\section*{Appendix: Suppressor coverage and the uniqueness of the polarization curve}

Let $q$, with $0\le q\le 1$, be the fraction of a copper surface covered by suppressor. The cathodic overpotential $\eta>0$ is the reversible potential minus the interfacial potential $E$, and cathodic current counts as positive. Suppressor adsorbs from a solution of surface concentration $C$ and is removed by burial in the growing deposit:
\begin{equation}
\frac{dq}{dt}=kC(1-q)-Bvq,\qquad v=f(\eta)\,[v_0(1-q)+v_1q],\qquad v_0>v_1>0. \label{eq:model}
\end{equation}
The constants $k$, $B$, $v_0$ and $v_1$ are positive and independent of $\eta$. The factor $f$ is positive, continuous and strictly increasing in $\eta$. The concentrations of cupric ion and chloride at the surface are held fixed, so that their effects are contained in the constants. Define
\begin{equation}
r=\frac{v_1}{v_0},\quad 0<r<1,\qquad a=\frac{Bv_0f(\eta)}{kC}. \label{eq:groups}
\end{equation}

\subsection*{Problem 1. One steady coverage}
Show that at fixed $C$ each $\eta$ has exactly one steady coverage in $[0,1]$, and find it.

\paragraph{Solution.}
Inserting $v$ into the rate equation gives $dq/dt=kC\,g(q)$ with
\begin{equation}
g(q)=1-(1+a)q+a(1-r)q^2. \label{eq:g}
\end{equation}
Here $g(0)=1>0$ and $g(1)=-ar<0$, so a root lies between 0 and 1. The coefficient of $q^2$ is positive, so $g$ becomes positive again at large $q$, and the second root lies above 1. That root is not a coverage. The smaller root, with its numerator rationalized, is
\begin{equation}
q_*=\frac{2}{1+a+S},\qquad S=\sqrt{(1-a)^2+4ar}. \label{eq:qstar}
\end{equation}

\subsection*{Problem 2. Loss of memory}
Show that at fixed $\eta$ and $C$ every initial coverage leads to $q_*$, and find the relaxation rate near it.

\paragraph{Solution.}
By the signs found in Problem 1, $g>0$ for $0\le q<q_*$ and $g<0$ for $q_*<q\le1$. The coverage therefore moves towards $q_*$ from either side. At the smaller root of the quadratic the slope is $g'(q_*)=-S$, so a small deviation decays as $e^{-\lambda t}$ with
\begin{equation}
\lambda=kC\,S. \label{eq:lambda}
\end{equation}
Since $r>0$, $S$ is positive for every $a>0$. The steady state never loses its stability.

\subsection*{Problem 3. No fold in the polarization curve}
Let the whole current deposit copper with two electrons per atom, so that $i=2Fv/V_m$ with a constant molar volume $V_m$. Show that the steady current rises strictly with $\eta$, and that a series resistance does not produce a fold.

\paragraph{Solution.}
The steady balance $kC(1-q_*)=Bvq_*$ and the coverage (\ref{eq:qstar}) give
\begin{equation}
v=\frac{kC}{B}\,\frac{1-q_*}{q_*}=\frac{kC}{2B}\,(a-1+S). \label{eq:v}
\end{equation}
Differentiation at fixed $r$ yields
\begin{equation}
\frac{dv}{da}=\frac{kC}{2B}\left(1+\frac{a-1+2r}{S}\right),\qquad S^2-(a-1+2r)^2=4r(1-r)>0. \label{eq:slope}
\end{equation}
Hence $|a-1+2r|<S$ and $dv/da>0$. Because $a$ is proportional to $f(\eta)$, the current rises strictly with $\eta$. Each potential has one current, and each current that is reached belongs to one potential.

With a resistance $\rho$ for unit area in series, the total driving voltage is $U=\eta+\rho i(\eta)$. Both terms rise with $\eta$, so each $U$ that is reached also belongs to one state.

The curve can still be steep. At $a=1$,
\begin{equation}
\frac{d\ln v}{d\ln f}=\frac{1+\sqrt r}{2\sqrt r}, \label{eq:steep}
\end{equation}
which grows without bound as $r\to0$ but is finite for every $r>0$. A steep rise is thus no proof of two steady states.

\subsection*{Problem 4. How much transport resistance is allowed}
Now let the suppressor have bulk concentration $C_b$ and diffusivity $D$, and let it cross a diffusion layer of thickness $\delta$. A full layer holds $N$ moles per unit area, and buried suppressor does not return to the solution. The concentration profile is taken as steady for the momentary value of $q$. Find a condition under which the steady coverage remains unique for every $\eta$ and every $r$.

\paragraph{Solution.}
The diffusive supply equals the adsorption flux, $D(C_b-C)/\delta=NkC(1-q)$. Therefore
\begin{equation}
C=\frac{C_b}{1+\kappa(1-q)},\qquad \kappa=\frac{Nk\delta}{D}. \label{eq:kappa}
\end{equation}
With $a_b=Bv_0f/(kC_b)$, the rate equation becomes
\begin{equation}
\frac{dq}{dt}=kC_b\,q\,[1-(1-r)q]\,[h(q)-a_b], \label{eq:rateh}
\end{equation}
\begin{equation}
h(q)=\frac{1-q}{q\,[1-(1-r)q]\,[1+\kappa(1-q)]}. \label{eq:h}
\end{equation}
Steady coverages solve $h(q)=a_b$. They are stable where $h$ crosses this level downwards as $q$ increases, and unstable where it crosses upwards. The logarithmic slope is
\begin{equation}
-\frac{d\ln h}{dq}=\frac{r}{(1-q)[1-(1-r)q]}+\frac{1+\kappa-2\kappa q}{q[1+\kappa(1-q)]}. \label{eq:hslope}
\end{equation}
The first term is positive. For $0<q<1$ the numerator of the second exceeds $1-\kappa$. If
\begin{equation}
\kappa\le1, \label{eq:criterion}
\end{equation}
then $h$ falls strictly from infinity at $q\to0$ to zero at $q=1$, and each $a_b>0$ has one steady coverage, which is stable. This coverage falls as $\eta$ rises. The speed
\begin{equation}
v=\frac{kC_b}{B}\,\frac{1-q}{q[1+\kappa(1-q)]} \label{eq:vtransport}
\end{equation}
decreases with $q$, so it rises with $\eta$, and the polarization curve again has no fold.

No larger bound serves every $r$. For $\kappa>1$ the second term of (\ref{eq:hslope}) is negative when $(1+\kappa)/(2\kappa)<q<1$. At any such $q$ the first term vanishes as $r\to0$, so $h$ rises there for small enough $r$, and some levels $a_b$ are crossed three times.

\subsection*{Problem 5. Poloxamine and chloride on a rotating disk}
Apply the criterion to a model copper sulfate bath with a poloxamine suppressor and chloride. The disk turns at 200 rad/s; compare it with a disk at 2 rad/s. The temperature is 298 K and $C_b$ is 0.04 mol/m$^3$. All of the following parameters are assumed:
\begin{itemize}
\item adsorption: $k$ = 100 m$^3$/(mol s), $N$ = 1.0 × 10⁻⁷ mol/m$^2$;
\item transport: $D$ = 1.0 × 10⁻¹⁰ m$^2$/s, kinematic viscosity $\nu$ = 1.0 × 10⁻⁶ m$^2$/s;
\item growth: $B$ = 4 nm$^{-1}$, $v_0$ = 0.05 nm/s, $v_1$ = 5.0 × 10⁻⁴ nm/s;
\item kinetics: $f=\exp[\alpha F\eta/(RT)]$ with $\alpha$ = 0.5.
\end{itemize}

\paragraph{Solution.}
Let the flow be laminar and the disk uniformly accessible, with the diffusion layer thin enough for the leading term of von K\'arm\'an's axial velocity, $-\beta\omega^{3/2}\nu^{-1/2}z^2$, where $\beta$ = 0.51023 and $z$ is the distance from the disk. Steady convective diffusion then gives $dC/dz\propto\exp[-\beta\omega^{3/2}z^3/(3D\nu^{1/2})]$. Integrating over $z$ and dividing by the gradient at the disk gives
\begin{equation}
\delta=c_L\left(\frac{D}{\nu}\right)^{1/3}\left(\frac{\nu}{\omega}\right)^{1/2},\qquad c_L=\Gamma\!\left(\frac43\right)\left(\frac3\beta\right)^{1/3}, \label{eq:levich}
\end{equation}
where $\Gamma$ is the gamma function and $c_L$ = 1.61. Thus $\kappa\propto\omega^{-1/2}$, and $\kappa=1$ is reached at
\begin{equation}
\omega_1=\nu\left(\frac{c_LNk}{D}\right)^2\left(\frac D\nu\right)^{2/3}. \label{eq:omega1}
\end{equation}
For the model bath $\omega_1$ is 56.0 rad/s. The fast disk has $\delta$ = 5.29 $\mu$m and $\kappa$ = 0.529, which meets the criterion. The slow disk has $\kappa$ = 5.29, which does not.

On the slow disk $h$ has a local minimum at $q$ = 0.606 and a higher local maximum at $q$ = 0.948. Between these two levels there are three steady coverages; there cannot be more, because $h(q)=a_b$ is a cubic equation in $q$. The corresponding overpotentials run from 121 to 136 mV. The table lists the states at $\eta$ = 130 mV, which lies inside this window. Its first row uses (\ref{eq:qstar}) with $C=C_b$.

\begin{center}
\begin{tabular}{llll}
\hline
Supply & $q$ & $v$ (nm/s) & Stability\\
\hline
Fixed $C=C_b$ & 0.984 & 0.0162 & stable\\
Fast disk & 0.984 & 0.0164 & stable\\
Slow disk, active & 0.361 & 0.404 & stable\\
Slow disk, middle & 0.859 & 0.0941 & unstable\\
Slow disk, suppressed & 0.979 & 0.0195 & stable\\
\hline
\end{tabular}
\end{center}

The interfacial kinetics are the same in every row. The slow disk has two stable states because its surface concentration depends on the coverage: an active surface consumes more suppressor and thereby lowers $C$. On the fast disk $\kappa<1$, so every interfacial potential has one stable coverage and one current. The same holds at every $\omega\ge\omega_1$, and as $\omega\to\infty$ the model returns to the fixed concentration of Problem 1. Within this model, a fold in the curve of current against interfacial potential requires a transport limit on the suppressor.

On the slow disk the overpotential climbs to 136 mV, drops back to 121 mV and climbs again as the deposition rate increases, whereas on the fast disk it rises throughout. The curves give the steady states of the model bath as $\eta$ against $v$ for disks at 2 and 200 rad/s, with $T$ = 298 K, $C_b$ = 0.04 mol/m$^3$ and the assumed parameters listed above held fixed. The horizontal line at 130 mV meets the slow-disk curve at the three states of the table and the fast-disk curve only once.

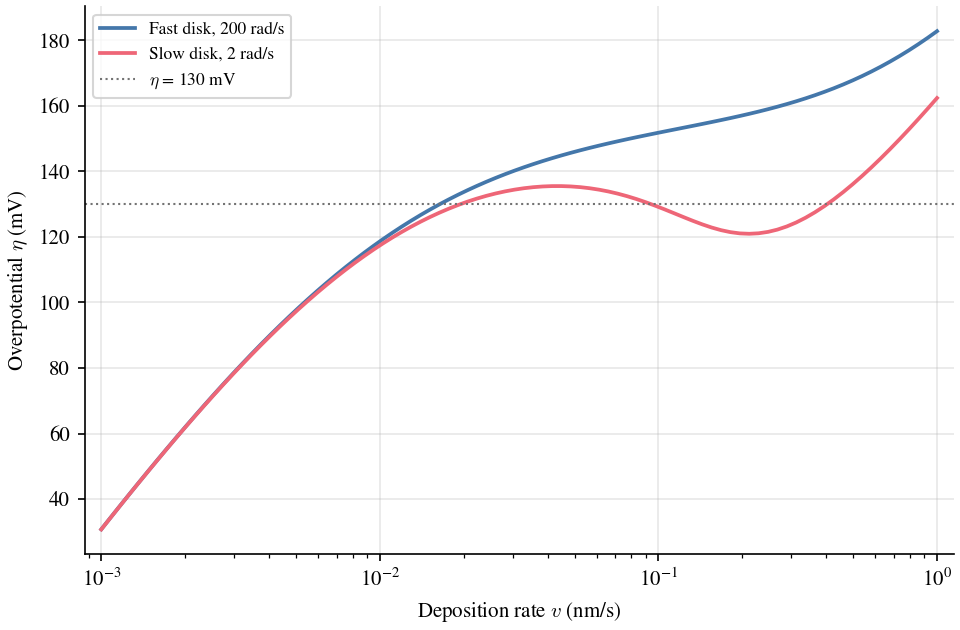

